\section*{Response of a clip-limited polishing surrogate}

\textbf{Question.} A fill optimiser calls a learned surrogate for the film thickness after polishing on a stiff pad. For each point the surrogate reads a circular layout clip of diameter 2 mm, centred on that point. How do its smallest worst-case error and the clip width needed for a tolerance $d$ respond to each of these changes, made one at a time?
\begin{itemize}
\item[(a)] The clip diameter is doubled.
\item[(b)] A softer pad is used, modelled by half the averaging length $s$.
\item[(c)] The thickness range $z_1$ is halved.
\item[(d)] A fill rule keeps the local density outside the clip between 0.3 and 0.7.
\item[(e)] The clip is a square whose side equals the original diameter.
\end{itemize}

\subsection*{Model and bound}

Premises: the layout fills the plane, with local density $\rho$ between 0 and 1. The thickness at the origin, measured from a known reference level, is
\begin{equation}
h = z_1\int w(r)\,\rho(\mathbf r)\,d^2r ,\qquad
w(r)=\frac{1}{2\pi s^2}\,e^{-r^2/(2s^2)} .
\label{model}
\end{equation}
The weight $w$ integrates to 1, so $z_1$ is the difference in $h$ between a full and an empty layout.

The surrogate output $f$ may be any function of the density inside the clip. Let $Q$ be the part of the weight outside the clip, and let the outside density take any values from $\rho_-$ to $\rho_+$.

\emph{Lower bound.} Take two layouts that agree inside the clip and have density $\rho_-$ and $\rho_+$ everywhere outside. The surrogate gives both the same output, yet their thicknesses differ by $z_1(\rho_+-\rho_-)Q$. By the triangle inequality, at least one of the two errors is half this difference or more.

\emph{Attainment.} Choose
\begin{equation}
f^* = z_1\int_{\rm clip} w\,\rho\,d^2r + z_1\,\frac{\rho_-+\rho_+}{2}\,Q .
\label{best}
\end{equation}
The true outside contribution lies between $z_1\rho_-Q$ and $z_1\rho_+Q$, and $f^*$ uses the midpoint. Its error therefore never exceeds half the interval. The smallest worst-case error is
\begin{equation}
E=\frac{z_1}{2}\,(\rho_+-\rho_-)\,Q .
\label{general}
\end{equation}
Since $f$ was arbitrary, neither more training data nor a larger network lowers $E$.

For a disc of radius $R$,
\begin{equation}
Q=\int_R^\infty \frac{r}{s^2}\,e^{-r^2/(2s^2)}\,dr = e^{-R^2/(2s^2)} .
\label{tail}
\end{equation}
With outside density anywhere from 0 to 1 this gives
\begin{equation}
E=\frac{z_1}{2}\,e^{-R^2/(2s^2)} .
\label{error}
\end{equation}
For $0<d<z_1/2$, the condition $E\le d$ is equivalent to
\begin{equation}
R\ge R_d = s\sqrt{2\ln\frac{z_1}{2d}} .
\label{radius}
\end{equation}
An error strictly below $d$ requires $R>R_d$.

\subsection*{Prediction by reasoning}

Write $Q_0$ for the outside weight of the original clip.

\begin{itemize}
\item[(a)] \textbf{Error falls.} Doubling $R$ multiplies the exponent by 4, so $Q_0$ becomes $Q_0^4$ and $E$ changes by the factor $Q_0^3$. The needed width stays put, because it does not depend on the clip in use.
\item[(b)] \textbf{Error falls by the same factor as in (a).} $Q$ depends on $R/s$ alone, and halving $s$ doubles this ratio. The needed width halves, since $R_d\propto s$ at fixed $z_1/d$.
\item[(c)] \textbf{Error halves.} The needed width shrinks through the logarithm: $R_d^2$ drops by $2s^2\ln 2$.
\item[(d)] \textbf{Error falls by the factor $\rho_+-\rho_-$.} In the needed width, $z_1$ is replaced by $z_1(\rho_+-\rho_-)$, again inside the logarithm.
\item[(e)] \textbf{Error falls, by a factor between $Q_0$ and 1.} The square contains the original disc, so $Q<Q_0$. It lies inside a disc of radius $\sqrt2\,R$, whose outside weight is $Q_0^2$, so $Q>Q_0^2$.
\end{itemize}

Which is the stronger lever on the error, a doubled clip or a halved $z_1$? Halving $z_1$ wins if $Q_0^3>1/2$, that is, if
\begin{equation}
R< s\sqrt{\frac{2\ln 2}{3}} .
\label{cross}
\end{equation}
A clip that is small compared with $s$ thus gains more from a halved range than from a doubled diameter.

\subsection*{Calculation}

Assumed model parameters: $s=2$ mm for the stiff pad and $z_1=600$ nm. The tolerance is set at $d=20$ nm. The original clip has $R=1$ mm, hence
\begin{equation}
Q_0=0.882,\qquad E_0=\frac{z_1}{2}Q_0=265\ \mathrm{nm},\qquad 2R_d=9.31\ \mathrm{mm}.
\end{equation}

For the square of side $2R$, the Gaussian factorises in $x$ and $y$:
\begin{equation}
Q=1-\left[\mathrm{erf}\!\left(\frac{R}{\sqrt2\,s}\right)\right]^2=0.853 .
\label{square}
\end{equation}
Its needed side $L$ follows from $E=d$:
\begin{equation}
1-\left[\mathrm{erf}\!\left(\frac{L}{2\sqrt2\,s}\right)\right]^2=\frac{2d}{z_1} .
\label{side}
\end{equation}

Equations (\ref{general}) to (\ref{side}) give the following table. ``Needed width'' is the disc diameter, or the side in case (e), at which $E=d$.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $E$ (nm) & $E/E_0$ & Needed width (mm)\\
\hline
Original & 265 & 1 & 9.31\\
(a) doubled diameter & 182 & 0.687 & 9.31\\
(b) halved $s$ & 182 & 0.687 & 4.65\\
(c) halved $z_1$ & 132 & 0.500 & 8.03\\
(d) density rule & 106 & 0.400 & 7.57\\
(e) square clip & 256 & 0.967 & 8.48\\
\hline
\end{tabular}
\end{center}

\subsection*{Reading the response}

\begin{itemize}
\item All five errors fall, as predicted. Cases (a) and (b) agree.
\item The crossover radius from (\ref{cross}) is 1.36 mm. The original radius is smaller, so (c) lowers the error more than (a) does.
\item The two responses rank the changes differently. At the given clip size, the density rule (d) gives the smallest error. For the needed width, the softer pad (b) gives the smallest value. 

The density rule gives a lower error than the softer pad for small clips, but a higher one for wide clips, as the curves of $E$ against clip width show. Apart from the change named on each curve, $s=2$ mm and $z_1=600$ nm are held fixed, with outside density from 0 to 1. Each curve meets the tolerance line at its needed width, and the softer pad gets there first.

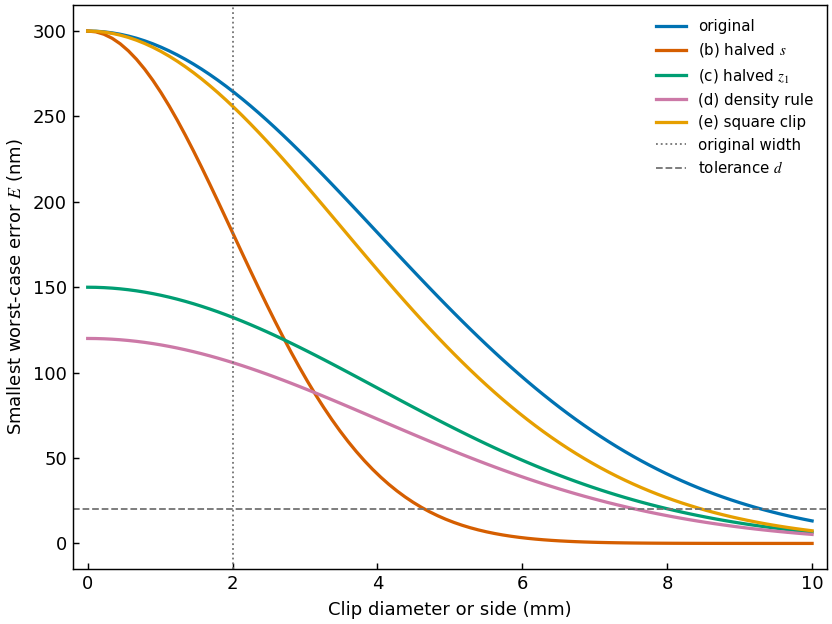

\item No single change brings the error down to $d$.
\end{itemize}

Changes (a), (b) and (d) together do reach the tolerance. Doubling $R$ and halving $s$ multiply the exponent by 16, and the density rule scales the prefactor:
\begin{equation}
E=\frac{z_1}{2}(\rho_+-\rho_-)\,Q_0^{16}=16.2\ \mathrm{nm}<d .
\end{equation}